# Information loss of a split photodiode

An optical displacement readout turns the motion of a mechanical element into the shift of a light spot on a detector. The light is detected as photons that arrive at random positions, so any estimate of the shift fluctuates. We derive the least variance that an array of counting pixels allows, then the variance obtained with a photodiode split into two halves, and trace the difference to the position information that the two halves do not record.

## Premises and conventions

**Spot.** The irradiance in the detector plane is proportional to $\exp\{-2[(x-a)^2+y^2]/w^2\}$. The radius $w$ is thus the distance from the centre at which the irradiance falls to $1/e^2$ of its peak. The unknown is the shift $a$ along $x$. It is constant during the counting time $\tau$ and changes neither the radius nor the power.

**Detector.** The detector consists of a finite number of adjoining strips, parallel to the $y$ axis and unlimited along it. Strip $k$ covers $x_k<x<x_{k+1}$, and the outermost edges may lie at infinity. All strips have the same quantum efficiency $\eta$. For light of power $P$ and wavelength $\lambda$, a detector covering the whole plane registers on average

$$N=\frac{\eta P\tau\lambda}{hc} \tag{1}$$

photons, where $h$ is Planck's constant and $c$ the speed of light. Both $N$ and $w$ are known.

**Noise.** The readout is limited by shot noise: the counts in separate regions are independent Poisson variables, with means proportional to the power falling on those regions. There are no dark counts and no electronic noise.

**Small shifts.** An estimator $\hat a$ is a function of the counts, with finite variance. We require it to be locally unbiased at the centred position,

$$\langle\hat a\rangle=0,\qquad \frac{d\langle\hat a\rangle}{da}=1\qquad\text{at } a=0, \tag{2}$$

where angle brackets denote the average over the counts. Its mean then follows the true shift to first order in $a$. Variances are compared at $a=0$.

Integrating the irradiance over $y$ and normalising it gives the probability density $f(x-a)$ for the $x$ coordinate of a photon, with

$$f(x)=\sqrt{\frac{2}{\pi}}\,\frac{e^{-2x^2/w^2}}{w}=\frac{e^{-x^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad \sigma=\frac w2 . \tag{3}$$

The standard deviation $\sigma$ of a photon's position is half the spot radius. The count $n_k$ in strip $k$ has the mean

$$\mu_k=Nq_k,\qquad q_k(a)=\int_{x_k}^{x_{k+1}}f(x-a)\,dx, \tag{4}$$

and, being a Poisson variable, a variance equal to that mean.

## The least variance for a given detector

Since the counts are independent, the probability of a set of counts is the product

$$\mathcal L=\prod_k \frac{\mu_k^{n_k}e^{-\mu_k}}{n_k!}.$$

Its logarithmic derivative with respect to the shift is called the score. With a prime for $d/da$,

$$S=\frac{\partial\ln\mathcal L}{\partial a}=\sum_k\left(n_k-\mu_k\right)\frac{\mu_k'}{\mu_k}. \tag{5}$$

Each term has zero mean, so $\langle S\rangle=0$. The terms are independent, so their variances add. The variance of the score is the Fisher information,

$$F=\langle S^2\rangle=\sum_k\frac{\mu_k'^{\,2}}{\mu_k}=N\sum_k\frac{q_k'^{\,2}}{q_k}. \tag{6}$$

The mean of an estimator is the sum of $\hat a\,\mathcal L$ over all sets of counts. The estimator itself does not contain $a$, and $\partial\mathcal L/\partial a=S\mathcal L$. Differentiating the sum term by term therefore gives

$$\frac{d\langle\hat a\rangle}{da}=\langle\hat a S\rangle=\operatorname{Cov}(\hat a,S),$$

where the last step uses $\langle S\rangle=0$. By (2) this covariance equals 1 at $a=0$. The Cauchy–Schwarz inequality, $\operatorname{Cov}(\hat a,S)^2\le\operatorname{Var}(\hat a)\operatorname{Var}(S)$, then yields the Cramér–Rao bound

$$\operatorname{Var}(\hat a)\ge\frac1F . \tag{7}$$

From here on $S$ and $F$ are formed with the values of $\mu_k$ and $\mu_k'$ at $a=0$. The bound is attained by $\hat a=S/F$. Indeed, a small shift changes the mean of $n_k$ by $\mu_k'a$, so by (5) and (6) it changes the mean of $S$ by $Fa$, and (2) holds. The variance of this estimator is $F/F^2=1/F$. Hence $1/F$ is the least variance that the given detector allows.

Dividing the strips along $y$ into rectangular pixels leaves $F$ unchanged. The irradiance is a product of a function of $x-a$ and a function of $y$, so pixel $l$ of strip $k$ receives the fraction $q_kg_l$, where the $g_l$ are independent of $a$ and sum to 1. These pixels contribute $N\sum_l g_l\,q_k'^{\,2}/q_k=Nq_k'^{\,2}/q_k$, as the undivided strip does. The results for strips thus hold for a two-dimensional array as well.

## The limit of fine pixels

For the Gaussian (3), the derivative of $f(x-a)$ with respect to $a$ at $a=0$ is $xf(x)/\sigma^2$. Define the mean position and the position variance of the photons that fall on strip $k$:

$$m_k=\frac1{q_k}\int_{x_k}^{x_{k+1}}xf\,dx,\qquad v_k=\frac1{q_k}\int_{x_k}^{x_{k+1}}(x-m_k)^2f\,dx .$$

Differentiating (4) under the integral gives $q_k'=q_km_k/\sigma^2$, and (6) becomes

$$F=\varepsilon F_0,\qquad F_0=\frac{N}{\sigma^2}=\frac{4N}{w^2},\qquad \varepsilon=\frac{1}{\sigma^2}\sum_k q_km_k^2 . \tag{8}$$

We call $\varepsilon$ the information fraction of the detector. To bound it, split the integral $\int x^2f\,dx=\sigma^2$ into its parts. Strip $k$ contributes $q_k(m_k^2+v_k)$, and the region outside the detector contributes an amount $T\ge0$. Thus

$$\sigma^2=\sum_k q_km_k^2+\sum_k q_kv_k+T,$$

and division by $\sigma^2$ gives

$$\varepsilon=1-\frac{1}{\sigma^2}\sum_k q_kv_k-\frac{T}{\sigma^2}. \tag{9}$$

Neither subtracted term is negative, so $\varepsilon\le1$ for every choice of strips. The first is the loss from not recording where a photon lands within its strip. The second is the loss from photons that miss the detector.

Now let all strips have the width $p$. A photon lies within $p/2$ of the midpoint of its strip, and a variance cannot exceed the mean square distance from any fixed point. Hence $v_k\le p^2/4$, and the first loss is at most $p^2/4\sigma^2=p^2/w^2$. The second loss tends to zero as the array is extended on both sides. A fine, wide array therefore approaches $\varepsilon=1$, and the best position variance is

$$\boxed{\operatorname{Var}(\hat a)_{\min}=\frac1{F_0}=\frac{w^2}{4N}.} \tag{10}$$

The estimator that reaches this limit follows from (5). For a detector symmetric about $x=0$ we have $\sum_kq_km_k=0$, so $S=\sum_km_kn_k/\sigma^2$ and

$$\hat a=\frac SF=\frac{1}{\varepsilon N}\sum_k m_kn_k . \tag{11}$$

In the limit of a fine, wide array, $m_k$ becomes the position of each photon counted in strip $k$. The estimator is then the sum of all photon positions divided by $N$, a centroid normalised with the mean count. This gives a direct check of (10). For a total of $n$ photons the sum has zero mean and variance $n\sigma^2$. Averaging over $n$ gives $N\sigma^2$, and division by $N^2$ gives $\sigma^2/N=w^2/4N$.

## The split detector

A split detector has two strips, $x>0$ and $x<0$, with counts $n_+$ and $n_-$. With the error function $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-t^2}dt$, equation (4) gives

$$q_\pm(a)=\frac12\left[1\pm\operatorname{erf}\frac{\sqrt2\,a}{w}\right]. \tag{12}$$

For the difference signal $D=n_+-n_-$ the means subtract, while the variances of the independent counts add:

$$\langle D\rangle=N\operatorname{erf}\frac{\sqrt2\,a}{w},\qquad \operatorname{Var}(D)=Nq_++Nq_-=N .$$

The slope of $\langle D\rangle$ at $a=0$ is $\sqrt{8/\pi}\,N/w$. Dividing the signal by this slope gives an estimator that satisfies (2),

$$\hat a_{\mathrm s}=\sqrt{\frac\pi8}\;\frac{wD}{N}. \tag{13}$$

The series of the error function gives its mean as

$$\langle\hat a_{\mathrm s}\rangle=a\left(1-\frac{2a^2}{3w^2}+\dots\right),$$

so the reading is linear for $|a|\ll w$. Its variance is $\pi w^2/8N^2$ times $\operatorname{Var}(D)$:

$$\boxed{\operatorname{Var}(\hat a_{\mathrm s})=\frac{\pi w^2}{8N}.} \tag{14}$$

No other locally unbiased use of the two counts does better. At $a=0$, equation (12) gives $q_\pm=1/2$ and $q_\pm'=\pm\sqrt{2/\pi}/w$, so by (6)

$$F_{\mathrm s}=2N\,\frac{2/(\pi w^2)}{1/2}=\frac{8N}{\pi w^2},$$

and (14) equals the bound $1/F_{\mathrm s}$. Dividing (14) by (10) gives

$$\boxed{\frac{\operatorname{Var}(\hat a_{\mathrm s})}{\operatorname{Var}(\hat a)_{\min}}=\frac\pi2,\qquad \varepsilon_{\mathrm s}=\frac2\pi .} \tag{15}$$

The ratio is independent of the spot radius and the photon number. The standard deviation is larger by $\sqrt{\pi/2}$, and the split detector needs $\pi/2$ times as many photons to match the fine array.

Equation (9) locates the loss. The photons on either half have

$$m_\pm=\pm\sigma\sqrt{\frac2\pi},\qquad v_\pm=\sigma^2-m_\pm^2=\sigma^2\left(1-\frac2\pi\right),$$

and $T=0$. The lost fraction $1-2/\pi$ is therefore the position variance within each half, in units of $\sigma^2$. The centroid weights each photon by its distance from the centre, whereas the split detector gives the same weight to all photons on one side. With these values of $m_\pm$ and $\varepsilon=2/\pi$, the general estimator (11) reduces to (13).

Moving the dividing line does not recover the loss. With the line at $x=b$ and $z=\sqrt2\,|b|/w$, we have $q_\pm'=\pm f(b)$ and $q_+q_-=(1-\operatorname{erf}^2z)/4$. Since $q_++q_-=1$, equation (6) gives

$$F_{\mathrm s}(b)=\frac{Nf(b)^2}{q_+q_-}=\frac{8N}{\pi w^2}\,\frac{e^{-2z^2}}{1-\operatorname{erf}^2z}.$$

Now $\operatorname{erf}^2z$ is the integral of $e^{-s^2-t^2}/\pi$ over the square $|s|,|t|<z$. The integral over the circumscribed disc, of radius $\sqrt2\,z$, is $1-e^{-2z^2}$ and is at least as large. Hence $1-\operatorname{erf}^2z\ge e^{-2z^2}$, and the centred line gives the greatest information.

## An array of finite pitch and width

Take an even number $M$ of equal strips covering $|x|<X$, so that the pitch is $p=2X/M$, and put $u=p/w$. The strip between $kp$ and $(k+1)p$ has $q_k'=f(kp)-f\big((k+1)p\big)$, and its $q_k$ is half a difference of complementary error functions, $\operatorname{erfc}=1-\operatorname{erf}$. The two sides of the array contribute equally to (6), so

$$\varepsilon=\frac2\pi\sum_{k=0}^{M/2-1}\frac{\left[e^{-2k^2u^2}-e^{-2(k+1)^2u^2}\right]^2}{\operatorname{erfc}(\sqrt2\,ku)-\operatorname{erfc}\big(\sqrt2\,(k+1)u\big)}. \tag{16}$$

For $M=2$ and $u\to\infty$ this returns $2/\pi$.

As $p\to0$ at fixed $X$, the density within each strip becomes uniform and $v_k/p^2\to1/12$. The fractions $q_k$ sum to $\operatorname{erf}(\sqrt2X/w)$. To leading order in the pitch, (9) therefore reads

$$1-\varepsilon\simeq\frac{p^2}{3w^2}\operatorname{erf}\frac{\sqrt2X}{w}+\frac{T}{\sigma^2}, \tag{17}$$

where integration by parts of $T=2\int_X^\infty x^2f\,dx$ gives

$$\frac{T}{\sigma^2}=\operatorname{erfc}\frac{\sqrt2X}{w}+\sqrt{\frac8\pi}\,\frac Xw\,e^{-2X^2/w^2}. \tag{18}$$

## Numerical illustration

Consider a model readout in which a tilting micromirror reflects a beam onto the detector. We assume a wavelength of 850 nm, a power of 0.1 mW at the detector, a spot radius of 0.2 mm and a counting time of 1 ms. A split diode and an array of 64 strips are compared at the same assumed quantum efficiency of 0.8 and the same assumed half-width $X$ of 0.64 mm.

Equation (1) gives a mean of 3.42 × 10¹¹ detected photons. By (10), the least standard deviation of the spot position is 0.171 nm. The loss (18) from the finite width is 6.7 × 10⁻⁹, and the information fraction of the finite split diode differs from $2/\pi$ by a relative amount of 2.4 × 10⁻⁹.

The table lists the information fraction from (16) and the standard deviation $\delta a=w/(2\sqrt{\varepsilon N})$ as the same active area is divided more finely.

| Strips $M$ | Pitch (µm) | $\varepsilon$ | Variance relative to (10) | $\delta a$ (nm) |
|---|---|---|---|---|
| 2 (split diode) | 640 | 0.637 | 1.571 | 0.214 |
| 4 | 320 | 0.646 | 1.547 | 0.213 |
| 8 | 160 | 0.825 | 1.213 | 0.188 |
| 16 | 80 | 0.949 | 1.053 | 0.175 |
| 64 (fine array) | 20 | 0.997 | 1.003 | 0.171 |

The fine array loses a fraction 0.00332 of the information, compared with 0.00333 from the leading-order formula (17). The split diode loses a fraction 0.363. Its variance is 1.566 times that of this array, against the limit $\pi/2$, or 1.571, for vanishing pitch.

The split diode levels off at $2/\pi$ as the detector is widened, whereas the arrays rise above this value, as the plot of (16) against the half-width $X$ shows for a fixed spot radius of 0.2 mm. Each array has a best width, set by the two losses in (9): at small $X$ photons miss the detector, and at large $X$ the strips become too coarse. At the half-width of the table, 0.64 mm, four strips are well past their maximum and do little better than two.

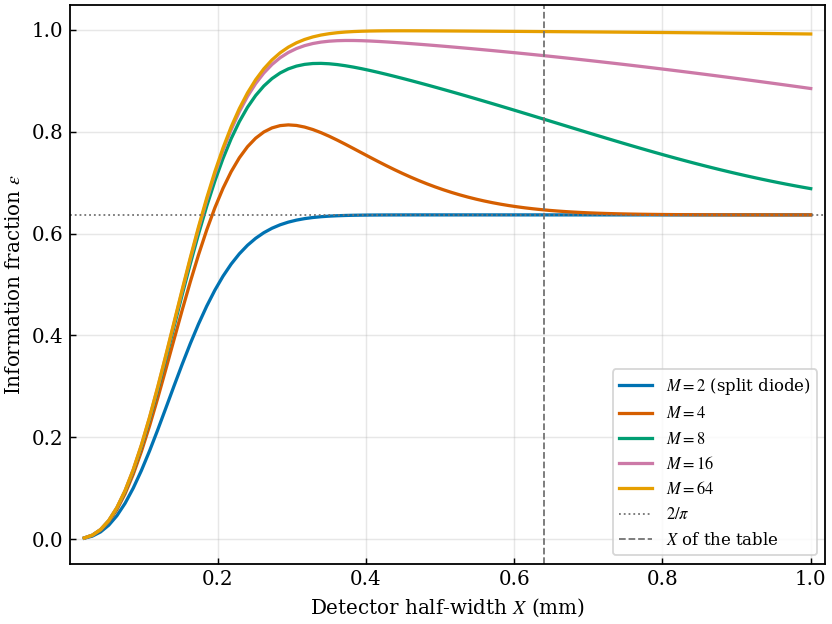

A small tilt $\theta$ of the mirror turns the reflected beam by $2\theta$ and shifts the spot by $a=2\ell\theta$ on a detector at distance $\ell$. For an assumed distance of 20 mm, the standard deviation of the tilt, $\delta a/2\ell$, is 5.36 × 10⁻⁹ rad with the split diode and 4.28 × 10⁻⁹ rad with the array. Since the variance is inversely proportional to $\varepsilon\eta P$, the split diode at equal efficiency needs 0.157 mW to reach the resolution that the array reaches with 0.1 mW.